# Where the tangent lands

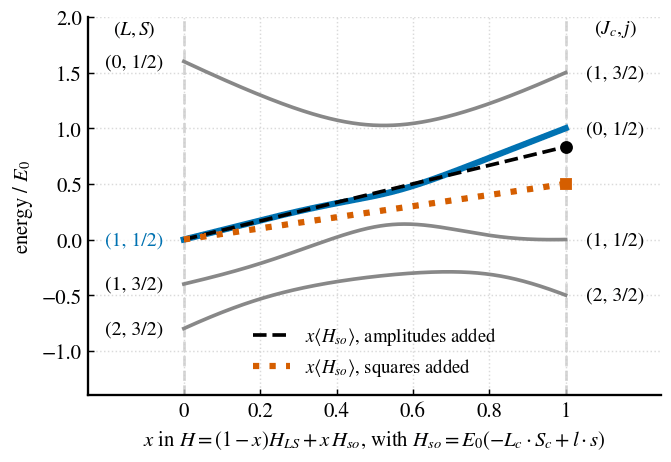

*The model: an atomic core with $L_c=S_c=1$ and one outer p electron, total $J=\tfrac12$. The term energies at $x=0$ are chosen, not fitted to an atom. As $x$ grows, spin–orbit coupling replaces the term splitting. $J_c$ and $j$ are the total angular momenta of the core and of the outer electron.*

**Ilse:** Both estimates fail. The blue level starts as $(L,S)=(1,\tfrac12)$, and at the right edge it passes above the black disc and the orange square.

**Tevita:** I say one of them is exactly right.

**Ilse:** Right about what? Neither marker is on the curve.

**Tevita:** Cover everything to the right of $x=0.2$. Along which straight line does blue leave the origin?

**Ilse:** The dashed one. The dotted line is already clearly too low.

**Tevita:** That start is the test. A level's slope is the expectation value of $dH/dx=H_{so}-H_{LS}$ in its current state. At $x=0$ that state is still pure $(1,\tfrac12)$, with term energy $E_{LS}$, so

$$\left.\frac{dE}{dx}\right|_{0}=\langle H_{so}\rangle-E_{LS}.$$

Follow this tangent from $E_{LS}$ across to $x=1$, and it lands at $\langle H_{so}\rangle$.

**Ilse:** So the disc is where the level would end if its state never changed. The real state does change, and arrives as pure $(J_c,j)=(0,\tfrac12)$. I withdraw my objection. But both lines claim to show $x\langle H_{so}\rangle$. Why are there two?

**Tevita:** The mean needs the probabilities of the four $(J_c,j)$ states, each multiplying its energy at the right edge. One can calculate them through an intermediate angular momentum $K$, that of everything except the outer spin. For $J_c=1$, two values of $K$ lead to the same final state. The dashed line adds their amplitudes and then squares; the dotted line squares first.

**Ilse:** Both sets of probabilities add up to one, I suppose?

**Tevita:** Yes, so normalization can't choose between them. The slope can. Interference only moves probability between the two states with $J_c=1$. You can read off how much.

**Ilse:** Moving a probability $p$ from one level to another changes the mean by $p$ times their separation. The disc is about a third of $E_0$ above the square. I divide that by the distance between the two $J_c=1$ labels on the right… and get about 0.22.

**Tevita:** It is $2/9$. Squaring first had put exactly $2/9$ into $(1,\tfrac12)$.

**Ilse:** Then interference empties that state completely!

**Tevita:** Its two amplitudes are $-\tfrac13$ and $+\tfrac13$. For $(1,\tfrac32)$ the two have the same sign, and its probability rises from $5/18$ to $1/2$.

**Ilse:** Does the tangent rule need a level that starts at zero energy?

**Tevita:** No. Try the top grey curve, which starts as $(L,S)=(0,\tfrac12)$. Its probabilities are

| $(J_c,j)$ | $(0,\tfrac12)$ | $(1,\tfrac12)$ | $(1,\tfrac32)$ | $(2,\tfrac32)$ |
|---|---|---|---|---|
| probability | $1/9$ | $2/9$ | $1/9$ | $5/9$ |

Take the four energies from the right edge. Where must the tangent land? Work it out before you lay down a ruler.

**Ilse:** The positive contributions are $\tfrac19+\tfrac16=\tfrac5{18}$, and $(2,\tfrac32)$ contributes $-\tfrac5{18}$. The mean is zero. So the curve should set off towards zero energy at $x=1$, however far above that it finally ends.

**Tevita:** And the ruler?

**Ilse:** It follows the first stretch, then the curve bends away upwards.

**Tevita:** It has to. Here $H$ is linear in $x$, and the other levels of the same $J$ can only push the highest one up from its tangent. For the lowest curve the bend is reversed. Blue has neighbours on both sides, so their pushes compete, and it can cross its own tangent further on. The landing point tests the state at the start; the bending shows that state mixing with others.